\section*{Rayleigh law of local contact pressure}

\subsection*{Statement}

A rough elastic pad is pressed without friction or adhesion against a flat elastic wafer. Let $q>0$ be the local pressure at a point of the real contact, and let $f(q)\,\mathrm dq$ be the fraction of the real contact area on which the pressure lies between $q$ and $q+\mathrm dq$. Then
\begin{equation}
f(q)=\frac{2q}{Q^2}\,\exp\!\left(-\frac{q^2}{Q^2}\right),\qquad q>0,
\label{eq:rayleigh}
\end{equation}
in each of two theories of rough contact:

\begin{itemize}
\item in the Greenwood--Williamson theory with exponentially distributed summit heights, at every load that the premises A1--A3 below admit, with
\begin{equation}
Q=\frac{2E^*}{\pi}\sqrt{\frac{s}{R}};
\label{eq:QGW}
\end{equation}
\item in the Persson theory, in the limit of vanishing nominal pressure, with
\begin{equation}
Q^2=\frac{E^{*2}g^2}{2}.
\label{eq:QP}
\end{equation}
\end{itemize}

Here $s$ is the decay length of the summit heights, $R$ the summit radius, and $g$ the root-mean-square slope, defined by the full gradient of the pad height $h(x,y)$, $g^2=\langle|\nabla h|^2\rangle$. The contact modulus $E^*$ combines the plane-strain moduli $E'=E/(1-\nu^2)$ of pad and wafer,
\begin{equation}
\frac1{E^*}=\frac1{E'_{\rm pad}}+\frac1{E'_{\rm wafer}} .
\label{eq:Estar}
\end{equation}
The nominal pressure $\bar p$ is the load divided by the nominal area $A_0$, and $\alpha$ is the real contact area divided by $A_0$.

The theories share the form of the law. Their scales coincide when the parameters satisfy
\begin{equation}
g^2=\frac{8}{\pi^2}\,\frac sR ,
\label{eq:match}
\end{equation}
which follows by equating the squares of $Q$ in \eqref{eq:QGW} and \eqref{eq:QP}.

\subsection*{Premises}

\textbf{Greenwood--Williamson theory.}
\begin{itemize}
\item[A1.] Every summit of the pad is a spherical cap of radius $R$. It touches the wafer according to Hertz's theory of linear elastic, frictionless contact, whose condition is a contact radius small compared with $R$.
\item[A2.] Summits deform independently of one another.
\item[A3.] The number of summits per nominal area with height between $z$ and $z+\mathrm dz$ is $(N/s)\,e^{-z/s}\,\mathrm dz$ for all heights that reach the wafer, with $N$ a constant.
\end{itemize}

\textbf{Persson theory.}
\begin{itemize}
\item[B1.] Pad and wafer respond as linear elastic half-spaces with small surface slopes. The height $h$ is periodic on the cell $A_0$ and has zero mean.
\item[B2.] Roughness is added in order of increasing wavenumber. Each added shell of wavenumbers changes the pressure at a contact point by a Gaussian increment of zero mean, independent of the pressure already present. Its variance is the one that the shell would produce in complete contact.
\item[B3.] A point whose pressure reaches zero leaves the contact and does not return.
\end{itemize}

\subsection*{Proof for exponential summits}

\textbf{One summit.} Let the wafer plane lie at height $d$. A summit of height $z>d$ is compressed by $\delta=z-d$. Hertz's theory gives the contact radius $a$ and the pressure at distance $r$ from the centre:
\begin{equation}
a^2=R\delta,\qquad
p(r)=p_{\rm m}\sqrt{1-\frac{r^2}{a^2}},\qquad
p_{\rm m}=\frac{2E^*}{\pi}\sqrt{\frac{\delta}{R}} .
\label{eq:hertz}
\end{equation}
For $q<p_{\rm m}$, the condition $p(r)>q$ is equivalent to $r^2<a^2(1-q^2/p_{\rm m}^2)$. The points with pressure above $q$ therefore fill a disc of area
\begin{equation}
A_q(\delta)=\pi R\delta\left(1-\frac{q^2}{p_{\rm m}^2}\right)
=\pi R\,(\delta-\delta_q),\qquad
\delta_q=R\left(\frac{\pi q}{2E^*}\right)^2 .
\label{eq:disc}
\end{equation}
The second form holds because $p_{\rm m}^2$ is proportional to $\delta$, so that $q^2/p_{\rm m}^2=\delta_q/\delta$. For $\delta\le\delta_q$ the peak pressure does not exceed $q$, and the area is zero.

\textbf{All summits.} With $z=d+\delta$, premise A3 gives the number of contacts per nominal area and per compression as $(N/s)e^{-d/s}e^{-\delta/s}$. By A2 the areas add. The part of the nominal area that carries a pressure above $q$ is
\begin{equation}
\alpha(q)=N e^{-d/s}\int_{\delta_q}^{\infty}\pi R\,(\delta-\delta_q)\,
\frac{e^{-\delta/s}}{s}\,\mathrm d\delta .
\label{eq:sum}
\end{equation}
Substitute $\delta=\delta_q+s\,t$. The factor $e^{-\delta_q/s}$ leaves the integral, and $\int_0^\infty t\,e^{-t}\,\mathrm dt=1$, so
\begin{equation}
\alpha(q)=\pi R s\,N e^{-d/s}\,e^{-\delta_q/s}.
\label{eq:alphaq}
\end{equation}
At $q=0$ this is the whole contact fraction, $\alpha=\pi RsNe^{-d/s}$. The separation $d$ and the density $N$ cancel in the ratio:
\begin{equation}
\frac{\alpha(q)}{\alpha}=e^{-\delta_q/s}
=\exp\!\left[-\frac{R}{s}\left(\frac{\pi q}{2E^*}\right)^2\right]
=e^{-q^2/Q^2},
\label{eq:exceed}
\end{equation}
with $Q$ from \eqref{eq:QGW}. The density is minus the derivative of this ratio with respect to $q$, which is \eqref{eq:rayleigh}. Since $d$ has cancelled, a change of load changes the contact area but not the distribution of pressure within it.

\textbf{Force balance.} Integrating the pressure in \eqref{eq:hertz} over one contact gives $\tfrac23\pi a^2p_{\rm m}=\tfrac43E^*R^{1/2}\delta^{3/2}$. Summing over the contacts with $\int_0^\infty t^{3/2}e^{-t}\,\mathrm dt=\Gamma(\tfrac52)=\tfrac34\sqrt\pi$ yields
\begin{equation}
\bar p=\sqrt\pi\,E^*R^{1/2}s^{3/2}Ne^{-d/s},\qquad
\frac{\bar p}{\alpha}=\frac{E^*}{\sqrt\pi}\sqrt{\frac sR}
=\frac{\sqrt\pi}{2}\,Q .
\label{eq:GWload}
\end{equation}
The mean of \eqref{eq:rayleigh} is $\int_0^\infty qf(q)\,\mathrm dq=\sqrt\pi\,Q/2$ as well, so the pressure distribution carries the applied load.

\subsection*{Proof in the Persson theory}

\textbf{Pressure in complete contact.} Boussinesq's solution for a half-space, added for the two bodies, gives the relative normal displacement
\begin{equation}
u(\mathbf r)=\frac1{\pi E^*}\int\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,\mathrm d^2r' .
\label{eq:bouss}
\end{equation}
A pressure wave $q_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ with $k=|\mathbf k|>0$ produces a displacement wave with the same $\mathbf k$. Its amplitude requires the Fourier transform of $1/r$, taken with a convergence factor:
\begin{equation}
\lim_{\epsilon\to0^+}2\pi\int_0^\infty J_0(kr)\,e^{-\epsilon r}\,\mathrm dr
=\lim_{\epsilon\to0^+}\frac{2\pi}{\sqrt{k^2+\epsilon^2}}=\frac{2\pi}{k}.
\label{eq:kernel}
\end{equation}
Hence $u_{\mathbf k}=2q_{\mathbf k}/(E^*k)$. In complete contact the displacement removes the roughness, so $u_{\mathbf k}=h_{\mathbf k}$ for every $\mathbf k\ne0$, and
\begin{equation}
q_{\mathbf k}=\frac{E^*k}{2}\,h_{\mathbf k}.
\label{eq:qk}
\end{equation}
The component at $\mathbf k=0$ is the nominal pressure. By Parseval's theorem the variance of the pressure in complete contact is
\begin{equation}
V=\sum_{\mathbf k\ne0}|q_{\mathbf k}|^2
=\frac{E^{*2}}4\sum_{\mathbf k\ne0}k^2|h_{\mathbf k}|^2
=\frac{E^{*2}g^2}{4}.
\label{eq:V}
\end{equation}

\textbf{Diffusion of pressure.} Let $v$ be the variance contributed by the shells included so far; it grows from $0$ to $V$. Let $P(q,v)\,\mathrm dq$ be the fraction of the nominal area in contact with pressure between $q$ and $q+\mathrm dq$. By B2, a shell of variance $\mathrm dv$ adds an independent increment $\eta$ with $\langle\eta\rangle=0$ and $\langle\eta^2\rangle=\mathrm dv$. For $q>0$,
\begin{equation}
P(q,v+\mathrm dv)=\langle P(q-\eta,v)\rangle
=P(q,v)+\frac{\mathrm dv}{2}\,\frac{\partial^2P}{\partial q^2}+O(\mathrm dv^2),
\label{eq:step}
\end{equation}
because the odd moments of the Gaussian increment vanish and its fourth moment is $3\,\mathrm dv^2$. Dividing by $\mathrm dv$ and letting $\mathrm dv\to0$ gives
\begin{equation}
\frac{\partial P}{\partial v}=\frac12\,\frac{\partial^2P}{\partial q^2},
\qquad P(q,0)=\delta_{\rm D}(q-\bar p),\qquad P(0,v)=0 ,
\label{eq:diffusion}
\end{equation}
where $\delta_{\rm D}$ is Dirac's delta function. The initial condition describes smooth bodies under uniform pressure. The boundary condition expresses the absorption in B3.

\textbf{Solution.} A Gaussian of variance $v$ satisfies the differential equation. Subtracting its mirror image about $q=0$ enforces the boundary condition and leaves the initial condition for $q>0$ unchanged. At $v=V$, with $V=Q^2/2$, the decaying solution is
\begin{equation}
P(q,V)=\frac{1}{\sqrt\pi\,Q}\left[e^{-(q-\bar p)^2/Q^2}-e^{-(q+\bar p)^2/Q^2}\right].
\label{eq:image}
\end{equation}
Equation \eqref{eq:V} turns $V=Q^2/2$ into \eqref{eq:QP}. Integration over $q>0$ gives the contact fraction
\begin{equation}
\alpha=\operatorname{erf}\!\left(\frac{\bar p}{Q}\right).
\label{eq:area}
\end{equation}
The load is preserved during the diffusion: integration by parts gives
\begin{equation}
\frac{\mathrm d}{\mathrm dv}\int_0^\infty qP\,\mathrm dq
=\frac12\left[q\,\frac{\partial P}{\partial q}-P\right]_0^\infty=0,
\label{eq:loadP}
\end{equation}
since $P$ vanishes at $q=0$ and both terms vanish at infinity. The integral thus keeps its initial value $\bar p$.

\textbf{Light load.} The density within the contact is $f=P/\alpha$. Write $w=q/Q$ and $\varepsilon=\bar p/Q$. Expanding the squares in \eqref{eq:image} and combining the exponentials gives
\begin{equation}
f(q)=\frac{2q}{Q^2}e^{-q^2/Q^2}\;
\left[\frac{2\varepsilon}{\sqrt\pi\,\operatorname{erf}\varepsilon}\;
e^{-\varepsilon^2}\;\frac{\sinh(2w\varepsilon)}{2w\varepsilon}\right].
\label{eq:finite}
\end{equation}
As $\varepsilon\to0$ at fixed $q$, $\operatorname{erf}\varepsilon\to2\varepsilon/\sqrt\pi$ to leading order and $\sinh(x)/x\to1$. The bracket tends to one, which proves \eqref{eq:rayleigh}.

The three factors in the bracket have the expansions $1+\varepsilon^2/3$, $1-\varepsilon^2$ and $1+2w^2\varepsilon^2/3$ through second order. Their product is
\begin{equation}
1+\frac23\,(w^2-1)\,\varepsilon^2+O(\varepsilon^4)
\label{eq:corr}
\end{equation}
at fixed $w$. A finite load therefore lowers the density below $q=Q$ and raises it above, at this order.

Letting $\varepsilon\to0$ in \eqref{eq:finite} turns the Persson density into the Rayleigh law; the plot shows this limit together with the full density at $\varepsilon$ = 0.5 and $\varepsilon$ = 1, each scaled by $Q$. The finite-load curves lie below the Rayleigh law at low pressure and above it at high pressure, and cross it slightly above $q=Q$. The curve for the smaller $\varepsilon$ is the closer of the two to the limit.

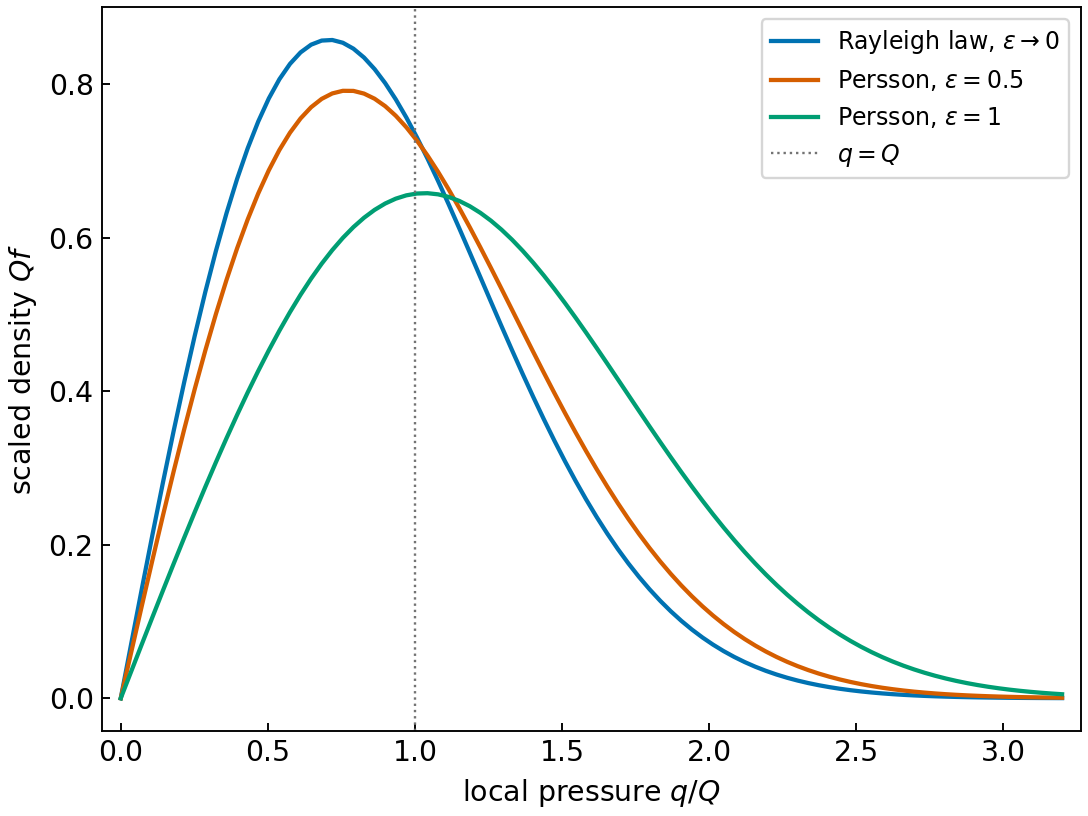

Averages converge too. For $\varepsilon\le1$, the inequality $\sinh(x)/x\le e^x$ bounds the density in $w$ by a constant times $w\,e^{-w^2+2w}$. This bound remains integrable after multiplication by any positive power of $w$, so the dominated convergence theorem allows the limit to be taken inside the integrals. This completes the proof. $\square$

\subsection*{Consequences for removal}

\textbf{Contact area.} Both theories give
\begin{equation}
\alpha=\frac{2}{\sqrt\pi}\,\frac{\bar p}{Q},
\label{eq:alpha}
\end{equation}
the first by \eqref{eq:GWload}, the second as the leading term of \eqref{eq:area} at light load.

\textbf{Moments and removal rate.} With $t=q^2/Q^2$, the moments of \eqref{eq:rayleigh} are
\begin{equation}
\langle q^m\rangle=Q^m\int_0^\infty t^{m/2}e^{-t}\,\mathrm dt
=Q^m\,\Gamma\!\left(1+\frac m2\right),\qquad m>0 .
\label{eq:moments}
\end{equation}
Suppose that, at fixed sliding speed, the local removal rate is $Kq^m$ in contact and zero elsewhere, with constant $K$. Averaging over the nominal area multiplies the contact average by $\alpha$:
\begin{equation}
\overline{\text{rate}}=\alpha K\langle q^m\rangle
=\frac{2}{\sqrt\pi}\,\Gamma\!\left(1+\frac m2\right)K\,Q^{m-1}\,\bar p .
\label{eq:removal}
\end{equation}
The averaged rate is proportional to the nominal pressure for every $m>0$, even when the local law is nonlinear. The exponent $m$ sets the power of $Q$ and the numerical factor $\Gamma(1+m/2)$. For $m=1$ the scale $Q$ drops out, and the average is Preston's law $K\bar p$.

\textbf{Share of the load.} The part of the load carried at pressures above $q$ is the integral of $q'f(q')$ from $q$ to infinity, divided by the mean pressure. Integration by parts gives, with $w=q/Q$,
\begin{equation}
L(q)=\frac{4}{\sqrt\pi}\int_w^\infty t^2e^{-t^2}\,\mathrm dt
=\operatorname{erfc}(w)+\frac{2w}{\sqrt\pi}\,e^{-w^2}.
\label{eq:share}
\end{equation}

\subsection*{Numerical illustration: silicon carbide wafer under a high-modulus pad}

Consider a model of a silicon carbide wafer under a high-modulus pad. The plane-strain moduli are assumed to be 400 GPa for the wafer and 1 GPa for the pad. The pad summits have an assumed radius $R$ of 50 µm and an assumed height decay length $s$ of 1 µm. The nominal pressure is 40 kPa. All results below belong to this model.

\textbf{Pressure scale.} Equation \eqref{eq:Estar} gives $E^*$ = 0.9975 GPa. The wafer contributes 0.249 \% of the combined compliance $1/E^*$. Equation \eqref{eq:QGW} then gives $Q$ = 89.8 MPa, and the mean pressure in real contact is $\sqrt\pi\,Q/2$ = 79.6 MPa.

\textbf{Contact area and tail.} By \eqref{eq:alpha}, the real contact occupies 0.0503 \% of the nominal area. Solving $e^{-q^2/Q^2}=x$ gives $q=Q\sqrt{\ln(1/x)}$; for the fraction $x$ = 0.01 of the contact area, the pressure exceeds 193 MPa. Pressures above $Q$ occupy 36.8 \% of the contact area and, by \eqref{eq:share}, carry 57.2 \% of the load.

\textbf{Persson counterpart.} A surface described by the Persson theory has the same $Q$ if its root-mean-square slope is $g$ = 0.127, from \eqref{eq:match}. At the stated nominal pressure, the leading relative correction in \eqref{eq:corr} at $q/Q$ = 2 is 0.40 parts per million. For this model pair, the two theories therefore give the same pressure density at that point to within this correction, at the order retained.